# Henry's function and the no-slip assumption

Henry's function gives the electrophoretic mobility of a sphere whose diffuse layer is neither thick nor thin compared with its radius. One of its premises is that liquid touching the sphere moves with it. This tutorial replaces that premise with a finite slip length, derives the correction, and evaluates it for a gold colloid.

## The result with no slip

A sphere of radius $a$ carries a small zeta potential $\zeta$ in a symmetric monovalent electrolyte of permittivity $\varepsilon$ and viscosity $\eta$. With inverse Debye length $\kappa$ and $x=\kappa a$, its velocity per unit field is

$$\mu_0=\frac{2\varepsilon\zeta}{3\eta}f(x),$$

$$f=1+\frac{x^2}{16}-\frac{5x^3}{48}-\frac{x^4}{96}+\frac{x^5}{96}+\left(\frac{x^4}{8}-\frac{x^6}{96}\right)e^xE_1(x),$$

where $E_1(x)=\int_x^\infty e^{-t}\,dt/t$. The limits are $f\to1$ for $x\to0$ (Hückel) and $f\to 3/2-9/(2x)$ for large $x$ (Smoluchowski).

The premises are a steady, weak field $E$, leading order in $\zeta$, creeping flow, an isolated sphere, and no ion current through its surface.

## Where the assumption enters

Write the force on the ions through their electrochemical potentials. To the order needed, the force density on the liquid is $-\rho_0\nabla\Phi$ plus a gradient, which the pressure absorbs. Here $\rho_0$ is the equilibrium charge density, and $\Phi$ is harmonic with zero normal derivative at the surface:

$$\Phi=-E\left(r+\frac{a^3}{2r^2}\right)\cos\theta,\qquad \rho_0=-\varepsilon\kappa^2\zeta\,\frac ar\,e^{-\kappa(r-a)}.$$

A blocking metal sphere therefore obeys the same formula as an insulating one.

The surface condition on the flow enters next. Replace no slip by Navier's condition: the tangential velocity of the liquid relative to the surface is $b/\eta$ times the tangential viscous traction, with slip length $b$. No slip is $b=0$.

## Derivation with slip

Take an auxiliary problem: the same sphere, uncharged, is dragged at velocity $\hat{\mathbf U}$ parallel to the field. With $s=b/a$, the Stokes flow is

$$\hat u_r=\hat U\cos\theta\left(\frac{3\alpha a}{2r}-\frac{\gamma a^3}{2r^3}\right),\quad
\hat u_\theta=-\hat U\sin\theta\left(\frac{3\alpha a}{4r}+\frac{\gamma a^3}{4r^3}\right).$$

Zero normal flow through the surface and Navier's condition give

$$\alpha=\frac{1+2s}{1+3s},\qquad \gamma=\frac{1}{1+3s},$$

and the drag is $6\pi\eta a\alpha\hat U$.

Now apply the Lorentz reciprocal theorem to the two flows. Their slip terms cancel, because each equals $b/\eta$ times the product of the two tangential tractions. The sphere and its diffuse layer are neutral together, so no net force acts on the pair. Hence the electrophoretic speed $U$ obeys

$$6\pi\eta a\alpha\,\hat U U=\int\rho_0\,(\hat{\mathbf U}-\hat{\mathbf u})\cdot\nabla\Phi\,dV .$$

Averaging over angles and setting $y=r/a$ gives $U/E=(2\varepsilon\zeta/3\eta)\,f_b$ with

$$f_b=\frac{x^2}{\alpha}\int_1^\infty y\,e^{-x(y-1)}\left(1-\frac{\alpha}{y}+\frac{\alpha}{4y^4}-\frac{\gamma}{4y^6}\right)dy .$$

For $s=0$ this is $f$. For finite $s$, use $1/\alpha=1+s/(1+2s)$ and $\gamma/\alpha=1-2s/(1+2s)$:

$$f_b=f(x)+\frac{s}{1+2s}\,g(x),\qquad g=1+x+\frac{x^2}{2}\int_1^\infty\frac{e^{-x(y-1)}}{y^5}\,dy .$$

Repeated integration by parts gives

$$g=1+x+\frac{x^2}{48}\left[6-2x+x^2-x^3+x^4e^xE_1(x)\right].$$

To first order in $b/a$, at fixed $\zeta$, the correction is therefore

$$\boxed{\frac{\Delta\mu}{\mu_0}=\frac ba\,\frac{g(x)}{f(x)}}$$

For small $x$ this tends to $b/a$. For large $x$, $g\to3x/2$ and the correction tends to $\kappa b$: the slip length is then measured against the Debye length instead of the radius.

The ratio $x=\kappa a$ of radius to Debye length is varied in the figure, which shows the first-order correction at fixed $\zeta$ in units of $b/a$, together with its two limits. The correction rises steadily from one limit to the other and lies above both over the plotted range, most visibly around their crossing at $x=1$.

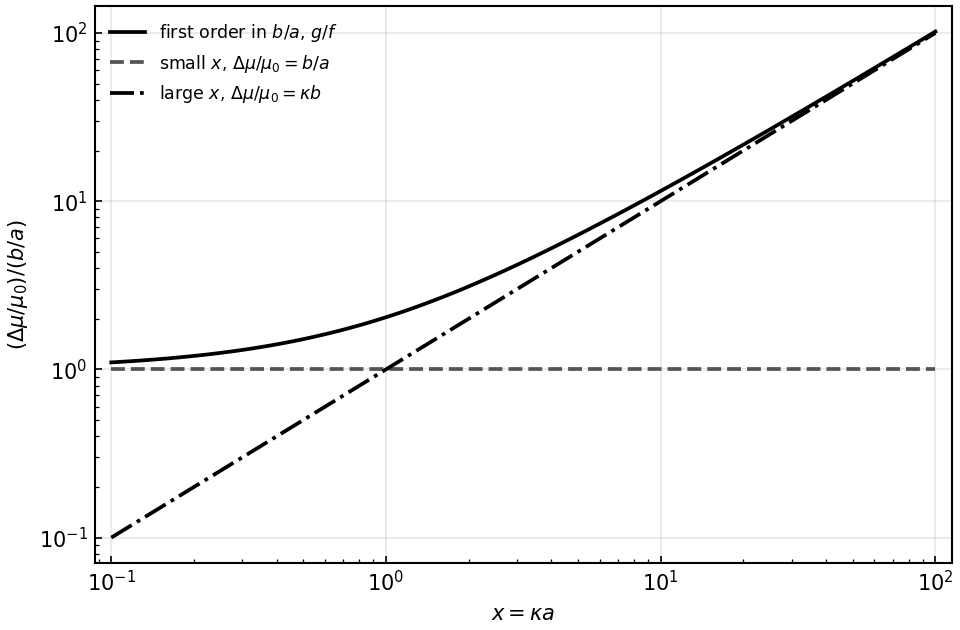

## Size for the gold colloid

Take a blocking Au sphere of radius 5 nm at 298 K. The liquid and its interface are a model with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Relative permittivity | 80 |
| Viscosity | 0.001 Pa s |
| Salt concentration | 10 mol/m³ |
| Zeta potential | 10 mV |
| Slip length | 0.2 nm |

The zeta potential lies below the thermal voltage $k_BT/e$ = 25.7 mV. From $\kappa^2=2e^2n/(\varepsilon k_BT)$, with $n$ the number density of each ion, the calculation runs as follows:

- Debye length: $1/\kappa$ = 3.07 nm, so $x$ = 1.63.
- Functions: $f$ = 1.05 and $g$ = 2.85.
- No-slip mobility: $\mu_0$ = 4.96 × 10⁻⁹ m²/(V s).
- First slip correction: $\Delta\mu/\mu_0$ = 10.9 %.

Keeping the factor $1/(1+2s)$ changes the correction to 10.1 %.

In this model, slip adds more to the mobility factor than the whole step from the Hückel value 1 to $f$: $(b/a)g$ = 0.114, against $f-1$ = 0.0509. An engineer who converts the first-order slip mobility to a zeta potential with Henry's no-slip formula obtains 11.1 mV instead of 10 mV.